# Lie algebra rank condition and the connected-graph criterion

## Statement

A closed system with $N\ge 2$ levels has a propagator $U(t)$ that obeys

$$i\hbar\,\dot U=[H_0+u(t)H_1]\,U,\qquad U(0)=1, \tag{1}$$

with constant Hermitian matrices $H_0$ and $H_1$. Write $H_1=\hbar K$ with $K$ dimensionless, so that the control $u$ is an angular frequency. An admissible control is real, piecewise constant and bounded by $|u|\le u_{\max}$, where $u_{\max}$ is any positive value. Its duration is finite but unrestricted.

The system is **operator controllable** if every unitary matrix equals, up to a global phase, the propagator of an admissible control. The **dynamical Lie algebra** $\mathfrak L$ is the smallest real vector space that contains $iH_0$ and $iH_1$, taken in fixed units, and is closed under commutation.

**Rank condition.** The system is operator controllable if and only if $\mathfrak L=\mathfrak{su}(N)$ or $\mathfrak L=\mathfrak u(N)$.

**Connected-graph criterion.** Let $H_0|n\rangle=E_n|n\rangle$. The coupling graph has one vertex for each level and an edge $p=(m,n)$, $m<n$, wherever $K_p\equiv K_{mn}\ne0$. The following three conditions together suffice for operator controllability:

1. The spectrum is nondegenerate, $E_0<E_1<\dots<E_{N-1}$.
2. The transition frequencies $\omega_p=(E_n-E_m)/\hbar$ of the edges are pairwise distinct.
3. The graph is connected.

**Examples.** A spin $j$ with $H_0\propto J_z$ and $H_1\propto J_x$ generates $\mathfrak{su}(2)$ and is not operator controllable for $j\ge1$. A linearly driven harmonic oscillator generates a four-dimensional algebra. The four-level transmon model defined below meets the three conditions and is operator controllable.

## The reachable set

Let $G$ be the group of unitary matrices with the global phase ignored. It is compact and connected, has dimension $d=N^2-1$, and its Lie algebra is $\mathfrak{su}(N)$. Let $A$ and $B$ be the traceless parts of $-iH_0/\hbar$ and $-iK$, and let $\mathfrak g$ be the algebra they generate.

Multiples of the identity drop out of commutators. If $\mathfrak g=\mathfrak{su}(N)$, then $\mathfrak L$ contains $[\mathfrak g,\mathfrak g]=\mathfrak{su}(N)$, so it is $\mathfrak{su}(N)$ when both Hamiltonians are traceless and $\mathfrak u(N)$ otherwise. Conversely, $\mathfrak g$ consists of the traceless parts of the elements of $\mathfrak L$. The rank condition therefore reads $\mathfrak g=\mathfrak{su}(N)$.

With $A_u=A+uB$, the reachable set $\mathcal R\subset G$ consists of the identity and the products

$$\Phi(t_1,\dots,t_k)=e^{t_kA_{u_k}}\cdots e^{t_1A_{u_1}},\qquad t_1,\dots,t_k>0. \tag{2}$$

It is closed under multiplication, and controllability means $\mathcal R=G$. Both derivations use one consequence of compactness.

**Lemma.** (a) The closure $\overline{\mathcal R}$ is a group. (b) If $\mathcal R$ contains a nonempty open set, then $\mathcal R=G$.

*Proof.* For $g\in\overline{\mathcal R}$ the powers of $g$ have a convergent subsequence $g^{n_k}$. Then $g^{n_{k+1}-n_k-1}\to g^{-1}$, which proves (a). If $\mathcal R$ contains an open set $O$, the subgroup $\overline{\mathcal R}$ is both open and closed, and equals $G$ by connectedness. For any $g\in G$ the open set $gO^{-1}$ then meets $\mathcal R$, so $g$ is a product of an element of $\mathcal R$ and an element of $O$. This proves (b).

## Route I: tangent spaces and commutators

### Rank condition

*Necessity.* By the Lie subgroup theorem, $\mathfrak g$ is the algebra of a connected Lie subgroup of $G$. This subgroup contains every factor in (2), and hence $\mathcal R$. If $\dim\mathfrak g<d$, it is an immersed submanifold of lower dimension and has measure zero, so $\mathcal R\ne G$.

*Sufficiency.* Let $r$ be the largest rank attained by the Jacobian of any map (2), for any number of factors, control values and durations. Near a point where it is attained the rank is constant. By the constant-rank theorem, a small neighbourhood of that point maps onto an $r$-dimensional submanifold $\Sigma\subset\mathcal R$.

Every vector field $U\mapsto A_uU$ is tangent to $\Sigma$. If one were not, appending a factor $e^{tA_u}$ would give rank $r+1$ at $t=0$, and by continuity at small positive $t$, contradicting the choice of $r$.

Linear combinations and Lie brackets of tangent fields are tangent, and the bracket of the fields $XU$ and $YU$ is $[Y,X]U$. Two different values of $u$ give $A$ and $B$ as linear combinations. Thus $XU$ is tangent to $\Sigma$ for every $X\in\mathfrak g$, and $r\ge\dim\mathfrak g$. If $\mathfrak g=\mathfrak{su}(N)$, then $\Sigma$ is open and part (b) of the lemma gives $\mathcal R=G$.

### Graph criterion

Define $\sigma_{mn}=|m\rangle\langle n|$ and

$$X_{mn}=-i(\sigma_{mn}+\sigma_{nm}),\qquad Y_{mn}=\sigma_{mn}-\sigma_{nm}.$$

The matrix $B$ is a diagonal part plus a sum over edges of $B_p=-i(K_p\sigma_{mn}+K_p^*\sigma_{nm})$. Since

$$[A,\sigma_{mn}]=i\omega_p\sigma_{mn},\qquad [A,\sigma_{nm}]=-i\omega_p\sigma_{nm},$$

the linear map $\mathcal D(Z)=-[A,[A,Z]]$ annihilates the diagonal part and multiplies $B_p$ by $\omega_p^2$. By conditions 1 and 2 these eigenvalues are nonzero and distinct. Lagrange interpolation then isolates each edge:

$$B_p=\frac{\mathcal D}{\omega_p^2}\prod_{q\ne p}\frac{\mathcal D-\omega_q^2}{\omega_p^2-\omega_q^2}\;B. \tag{3}$$

Here $q$ runs over the other edges. Because $\mathcal D$ maps $\mathfrak g$ into itself, $B_p\in\mathfrak g$. One more commutator gives

$$[A,B_p]/\omega_p=K_p\sigma_{mn}-K_p^*\sigma_{nm}.$$

This matrix and $B_p$ have the form $z\sigma_{mn}-z^*\sigma_{nm}$, with $z=K_p$ and $z=-iK_p$. Their real combinations cover all complex $z$, so $X_{mn}$ and $Y_{mn}$ lie in $\mathfrak g$ for every edge.

For distinct $l,m,n$, the rule $\sigma_{kl}\sigma_{mn}=\delta_{lm}\sigma_{kn}$ yields

$$[Y_{lm},Y_{mn}]=Y_{ln},\qquad [Y_{lm},X_{mn}]=X_{ln},\qquad [X_{mn},Y_{mn}]=2i(\sigma_{mm}-\sigma_{nn}). \tag{4}$$

By condition 3, any two levels are joined by a path. The first two relations, applied along it, supply $X$ and $Y$ for that pair, which makes $N(N-1)$ independent matrices in all. The third supplies the $N-1$ traceless diagonal directions. The total is $N^2-1$, so $\mathfrak g=\mathfrak{su}(N)$ and the system is controllable.

## Route II: pulse sequences and averaging

This route first approximates every target by a sequence of pulses and then removes the remaining error by adjusting durations. It uses the simplicity of $\mathfrak{su}(N)$: a nonzero subspace invariant under conjugation by all of $G$ is the whole algebra.

### A dense reachable set is the whole group

Suppose $\overline{\mathcal R}=G$. Then some admissible $C=A_u$ is nonzero. Its conjugates span an invariant subspace, so there are $W_1,\dots,W_d\in G$ for which the matrices $W_k^{-1}CW_k$ form a basis of $\mathfrak{su}(N)$. Fix positive durations $t_k$ and consider

$$U=e^{t_dC}P_d\cdots e^{t_1C}P_1,\qquad P_k\in\mathcal R.$$

The response to a change of one duration is

$$U^{-1}\frac{\partial U}{\partial t_k}=Q_k^{-1}CQ_k,\qquad Q_k=P_k\,e^{t_{k-1}C}P_{k-1}\cdots e^{t_1C}P_1 .$$

By density, $P_1,P_2,\dots$ can be chosen in turn so that each $Q_k$ is as close to $W_k$ as desired. The $d$ responses are then linearly independent. By the inverse function theorem, varying the durations sweeps out an open set, and part (b) of the lemma gives $\mathcal R=G$.

### Rank condition

*Sufficiency.* Let $\mathfrak k$ be the set of $X\in\mathfrak{su}(N)$ with $e^{tX}\in\overline{\mathcal R}$ for all real $t$. By part (a) of the lemma it contains every admissible $A_u$. The Lie–Trotter product formulas

$$e^{t(X+Y)}=\lim_{n\to\infty}\left(e^{tX/n}e^{tY/n}\right)^n,$$

$$e^{t[X,Y]}=\lim_{n\to\infty}\left(e^{tX/n}e^{Y/n}e^{-tX/n}e^{-Y/n}\right)^{n^2}$$

show that $\mathfrak k$ is closed under sums and commutators, so it contains $\mathfrak g$. Every element of $G$ is an exponential. Hence $\mathfrak g=\mathfrak{su}(N)$ makes $\mathcal R$ dense, and therefore equal to $G$.

*Necessity.* Conjugation by $e^{tA_u}$ is a power series in commutators with $A_u$, so it maps $\mathfrak g$ into itself. The same holds for each product (2). If $\mathcal R=G$, then $\mathfrak g$ is nonzero and invariant under all conjugations, and simplicity gives $\mathfrak g=\mathfrak{su}(N)$.

### Graph criterion

Choose an edge $p=(m,n)$ and apply

$$u(t)=\epsilon\cos(\omega_pt+\varphi),\qquad 0\le t\le T,\qquad 0<\epsilon\le u_{\max}.$$

Replacing $u$ by a staircase $u+\delta u$ changes the propagator by at most $\|K\|\int|\delta u|\,dt$ in the operator norm. The propagator of the sinusoid therefore lies in $\overline{\mathcal R}$. By part (a) of the lemma, so does the interaction-picture propagator $V=e^{iH_0t/\hbar}U$.

In this picture the element $K_q$ acquires the factor $e^{-i\omega_qt}$, and (1) becomes

$$i\dot V=\epsilon\,[M+F(t)]\,V,\qquad M=\tfrac12\left(K_pe^{i\varphi}\sigma_{mn}+K_p^*e^{-i\varphi}\sigma_{nm}\right). \tag{5}$$

The remainder $F$ oscillates at the frequencies $\omega_p-\omega_q$ with $q\ne p$, at $\omega_p+\omega_q$ for all edges $q$, and at $\omega_p$ through the diagonal of $K$. Conditions 1 and 2 make all of these nonzero. An edge term of amplitude $|K_q|/2$ and frequency $\nu$ has a time integral of norm at most $|K_q|/|\nu|$. Thus $S(t)=\int_0^tF\,dt'$ obeys $\|S\|\le s_p$ at all times, with

$$s_p=\sum_{q\ne p}\frac{|K_q|}{|\omega_p-\omega_q|}+\sum_q\frac{|K_q|}{\omega_p+\omega_q}+\frac{2\max_l|K_{ll}|}{\omega_p}. \tag{6}$$

Put $V_0=e^{-i\epsilon Mt}$. The derivative of $V_0^\dagger V$ is $-i\epsilon V_0^\dagger\dot SV$, and integration by parts gives

$$V_0^\dagger(T)V(T)-1=-i\epsilon\,V_0^\dagger SV\big|_{t=T}+i\epsilon\int_0^T\left(\dot V_0^\dagger SV+V_0^\dagger S\dot V\right)dt .$$

Now $\|\dot V_0\|=\epsilon|K_p|/2$ and $\|\dot V\|\le\epsilon\|K\|$. In terms of the pulse area $\vartheta=\epsilon|K_p|T$,

$$\|V(T)-V_0(T)\|\le\epsilon s_p\left[1+\vartheta\left(\frac12+\frac{\|K\|}{|K_p|}\right)\right]. \tag{7}$$

At fixed $\vartheta$ the matrix $V_0(T)$ is independent of $\epsilon$, while the bound vanishes as $\epsilon\to0$. Hence $V_0(T)\in\overline{\mathcal R}$. It rotates the Bloch sphere of the levels $m,n$ by $\vartheta$ about an equatorial axis set by $\varphi$, and leaves the other levels unchanged. By the Euler-angle decomposition, three such rotations give any $SU(2)$ matrix on that edge.

It remains to factor a target $W\in SU(N)$ into these matrices. For two amplitudes $\alpha,\beta$ with $\rho=\sqrt{|\alpha|^2+|\beta|^2}>0$,

$$\frac1\rho\begin{pmatrix}\alpha^*&\beta^*\\-\beta&\alpha\end{pmatrix}\begin{pmatrix}\alpha\\ \beta\end{pmatrix}=\begin{pmatrix}\rho\\0\end{pmatrix}, \tag{8}$$

and the square matrix, with its prefactor, has unit determinant. If $\rho=0$ no operation is needed.

By condition 3 the graph has a spanning tree. Choose a leaf $\ell$ of the tree. Working inward from the most distant vertices, use (8) to move each entry of column $\ell$ of $W$ onto the neighbouring vertex nearer to $\ell$. After at most $N-1$ steps the column is $|\ell\rangle$, and unitarity makes row $\ell$ equal to $\langle\ell|$.

Deleting the leaf leaves a tree on $N-1$ vertices, so the procedure repeats. The last diagonal entry is 1 because $\det W=1$. Thus $W$ is a product of at most $N(N-1)/2$ edge operations, each in $\overline{\mathcal R}$. The reachable set is dense and therefore equals $G$.

## Spin and oscillator

**Spin.** Take dimensionless spin matrices with $j\ge\tfrac12$, $H_0=\hbar\omega J_z$ with $\omega>0$, and $K=J_x$. The relations

$$[J_z,J_x]=iJ_y,\qquad [J_x,J_y]=iJ_z,\qquad [J_y,J_z]=iJ_x$$

close on three generators, so $\mathfrak L$ is a copy of $\mathfrak{su}(2)$. Controllability requires dimension $N^2-1=4j(j+1)$, which equals 3 for $j=\tfrac12$ and exceeds it for $j\ge1$. The spectrum is nondegenerate and the graph is a connected chain, but every edge has the frequency $\omega$. Condition 2 therefore cannot be dropped from the criterion.

**Oscillator.** Take $H_0=\hbar\omega(a^\dagger a+\tfrac12)$ and $K=x$, where $x=a+a^\dagger$, $y=a^\dagger-a$ and $[a,a^\dagger]=1$. Then

$$[a^\dagger a,x]=y,\qquad [a^\dagger a,y]=x,\qquad [x,y]=2,$$

and $\mathfrak L$ is spanned by the four operators $iH_0$, $ix$, $y$ and $i1$. The state space is infinite-dimensional, outside the premises of the rank condition, so the obstruction is shown directly. The Heisenberg equation $\dot a=-i\omega a-iu$ gives $a(t)=e^{-i\omega t}a$ plus a complex number. The ground state thus evolves into an eigenvector of $a$ under every control, and $|1\rangle$ is unreachable from it.

## Lowest four levels of a transmon

An aluminium transmon is represented here by a model built from $4E_Cn_{\rm c}^2-E_J\cos\phi$. The phase $\phi$ and the Cooper-pair number $n_{\rm c}$ obey $[\phi,n_{\rm c}]=i$, and the control couples to $n_{\rm c}$.

The quadratic part is an oscillator with quantum $\sqrt{8E_JE_C}$ and $\phi=(2E_C/E_J)^{1/4}(a+a^\dagger)$. The quartic term is $-(E_C/12)(a+a^\dagger)^4$, and $\langle n|(a+a^\dagger)^4|n\rangle=6n^2+6n+3$. The model keeps these diagonal corrections, the harmonic matrix elements of $n_{\rm c}$, and the levels $n=0,\dots,3$. With a choice of basis phases and a constant absorbed into $u$,

$$E_n-E_0=n\hbar\omega-\tfrac12E_C\,n(n-1),\qquad \hbar\omega=\sqrt{8E_JE_C}-E_C,\qquad K_{n,n+1}=\sqrt{n+1}. \tag{9}$$

All other elements of $K$ on or above the diagonal vanish. The graph is the chain 0–1–2–3, with $\omega_{n,n+1}=\omega-nE_C/\hbar$. For $0<2E_C<\hbar\omega$ these frequencies are positive and distinct, so the model is operator controllable. Route I gives all $4^2-1$ directions of $\mathfrak{su}(4)$, against three for a spin $\tfrac32$ with the same graph. Route II factors any target into at most six edge operations.

Take the assumed model parameters $E_J/h=$ 15 GHz and $E_C/h=$ 0.3 GHz, and an assumed drive amplitude $\epsilon/2\pi=$ 1 MHz. The characteristic polynomial of $K$ is $\lambda^4-6\lambda^2+3$, so $\|K\|=\sqrt{3+\sqrt6}$, which is 2.33. For pulses of area $\vartheta=\pi$, equations (6) and (7) give these values for the model:

| Edge | $K_p$ | $\omega_p/2\pi$ (GHz) | $T$ (ns) | $s_p$ (ns) | Error bound (7) |
|---|---|---|---|---|---|
| 0–1 | $1$ | 5.70 | 500 | 1.27 | 0.0790 |
| 1–2 | $\sqrt2$ | 5.40 | 354 | 1.51 | 0.0736 |
| 2–3 | $\sqrt3$ | 5.10 | 289 | 1.08 | 0.0461 |

Halving $\epsilon$ halves each bound and doubles each duration.

The anharmonicity $E_C$ is varied in the figure, which shows the bound (7) on each edge for $\vartheta=\pi$, at fixed $E_J/h=$ 15 GHz and $\epsilon/2\pi=$ 1 MHz. As the spacing $E_C/\hbar$ of the transition frequencies shrinks, the first sum in (6) makes the bounds grow as $1/E_C$, until they exceed 2, the largest possible distance between two unitary matrices, and say nothing. The closer the model comes to violating condition 2, the weaker and longer a pulse must be to keep the same bound.

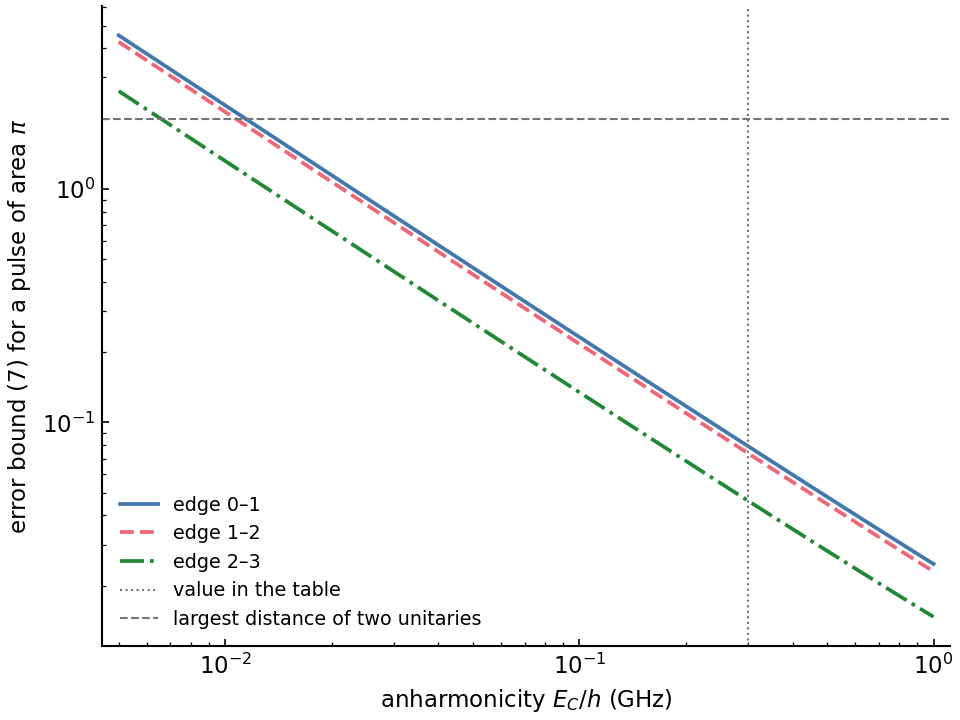

**The criterion is not necessary.** Remove the anharmonic term from (9), keeping four levels and $\omega>0$, so that condition 2 fails. The truncated matrices still give $[A,B]=-\omega y$, but now $[x,y]=2\,\mathrm{diag}(1,1,1,-3)$. Hence $Z=i\,\mathrm{diag}(1,1,1,-3)$ lies in $\mathfrak g$, and

$$[Z,B]=4\sqrt3\,Y_{23},\qquad [A,Y_{23}]=-\omega X_{23}.$$

The difference $B-\sqrt3X_{23}$ is a three-level ladder. The same steps, with $\mathrm{diag}(1,1,-2,0)$, isolate the edge 1–2 and leave $X_{01}$, whose commutator with $A$ is $\omega Y_{01}$. Relations (4) then give $\mathfrak{su}(4)$. The truncated oscillator is controllable although the full oscillator is not, so controllability of a truncation does not imply controllability of the untruncated system.

## What each route assumes

**Both routes** assume the unitary evolution (1), finite $N$, unrestricted duration and an irrelevant global phase. Finite $N$ makes $G$ compact. Unrestricted duration admits the high powers that approximate inverses in the lemma. Beyond the lemma, neither route uses a conclusion of the other.

**Route I** uses the Lie subgroup theorem, the constant-rank theorem and the closure of tangent fields under brackets. Two distinct control values suffice for all its steps, and it contains no small parameter. Conditions 1 and 2 enter as the nonzero denominators of (3), and condition 3 as the paths along which (4) is applied. It proves that a control exists without constructing one.

**Route II** uses the simplicity of $\mathfrak{su}(N)$, the product formulas and the inverse function theorem. Its proof of the graph criterion also needs a control that can follow a weak sinusoid, hence an interval of values around zero. Conditions 1 and 2 enter as the nonzero denominators of (6), and condition 3 as the spanning tree. In return it supplies resonant pulses for the interaction-picture rotations, with the error bound (7), and shows that approximating every unitary is equivalent to reaching every unitary.